# Three missing vibrations, and how to catch a program hiding them

The atoms of a crystal vibrate in waves, and each wave adds to the free energy. A computer can't add up infinitely many waves, so it takes a block of $N\times N\times N$ cells and keeps only those that fit. Three of the motions that fit aren't vibrations at all: the whole block slides along one of three directions. Their frequency is zero, and the formula for the free energy contains the logarithm of the frequency, so it breaks down.

Suppose you inherit a program that gets around this somehow, but nobody remembers how. There are two candidates. Either it leaves the three motions out, or it gives each of them the crystal's average frequency (the geometric mean). Which test would tell you?

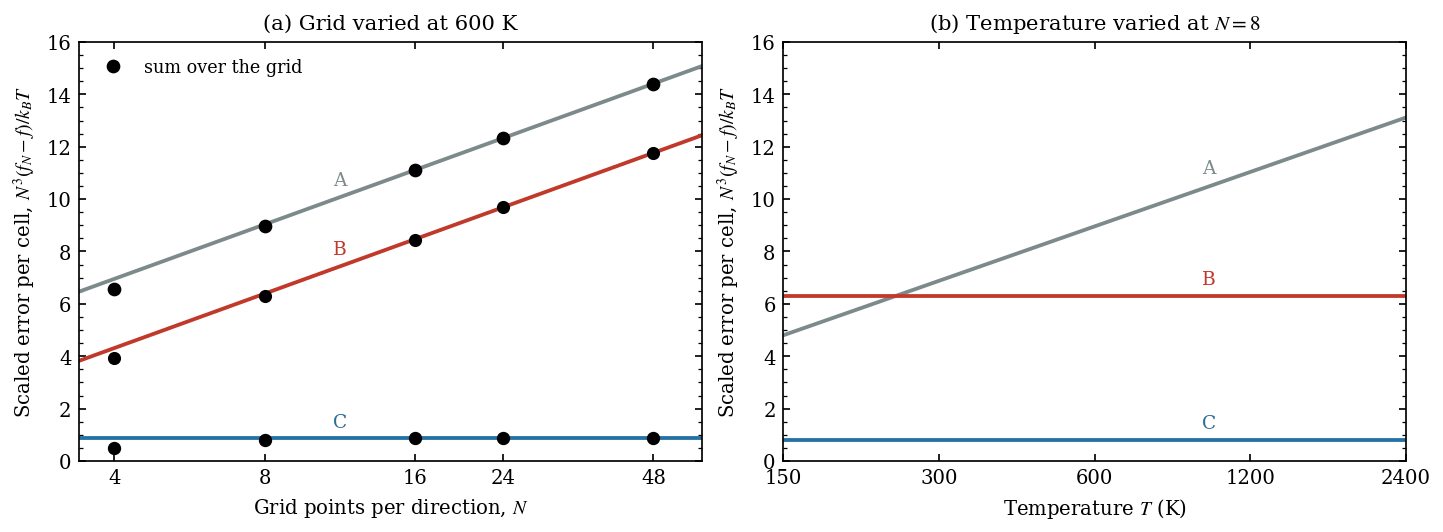

The figure shows both candidates for a model crystal, with atoms joined to their nearest neighbours by springs and vibrating by classical mechanics. Grey line A leaves the motions out. Red line B uses the average frequency. Blue line C, a third recipe, averages over the slow waves that the sliding motions stand in for.

The height is the error in the free energy per cell, $f_N-f$, where $f$ belongs to an endless crystal. It is multiplied by $N^3$ and divided by $k_BT$, so a rising line still means an error that shrinks as the block grows, only more slowly than $1/N^3$.

## Choosing the knob

The usual check is to enlarge the block. In panel (a), compare the slopes of A and B: they are the same. A larger block admits slower waves, and neither recipe follows them down. Unless you know beforehand how high each line should lie, this test can't name the culprit. It can only clear C.

Now keep the block at $N=8$ and turn up the temperature, leaving the springs alone. In panel (b) the two suspects part ways. The reason lies in what one vibration of angular frequency $\omega$ contributes:

$$k_BT\,\ln\frac{\hbar\omega}{k_BT}.$$

With recipe B, the block has its full number of vibrations, so the temperature inside the logarithm cancels when you subtract the endless crystal. With recipe A, some vibrations are absent, and each absence leaves one $\ln T$ uncancelled.

You can even count the absentees. Between 300 and 1200 K, line A climbs by about 4.2. Divide by $\ln 4\approx1.39$, and you get 3.

## The plan

1. Run the program with $N=8$ at 300 K and at 1200 K.
2. Repeat both runs with $N=48$. These stand in for the endless crystal. Their own error is divided by $48^3$ instead of $8^3$, a factor of 216, so it shifts the result by less than 0.1 on the vertical scale.
3. At each temperature, subtract the large-block result from the small-block one, multiply by $8^3$ and divide by $k_BT$.

If the two numbers differ by about 4, the motions were left out. If they agree, something was put in their place, and the slope in panel (a) tells you whether it was B or C.

Two temperatures are essential. Find the place in panel (b) where grey meets red: a single comparison made there would give the same answer for both suspects.

That crossing also reveals what "leaving out" really does. An omitted vibration contributes zero, and the formula gives zero when $\hbar\omega=k_BT$. So omission is a choice of frequency in disguise, one that rises with the temperature. Where the lines cross, the disguised frequency equals the crystal's average. Read off that temperature and multiply by 0.021 THz per kelvin: you should find a little over 5 THz, the average vibration frequency of this model crystal, obtained from nothing but two bookkeeping errors.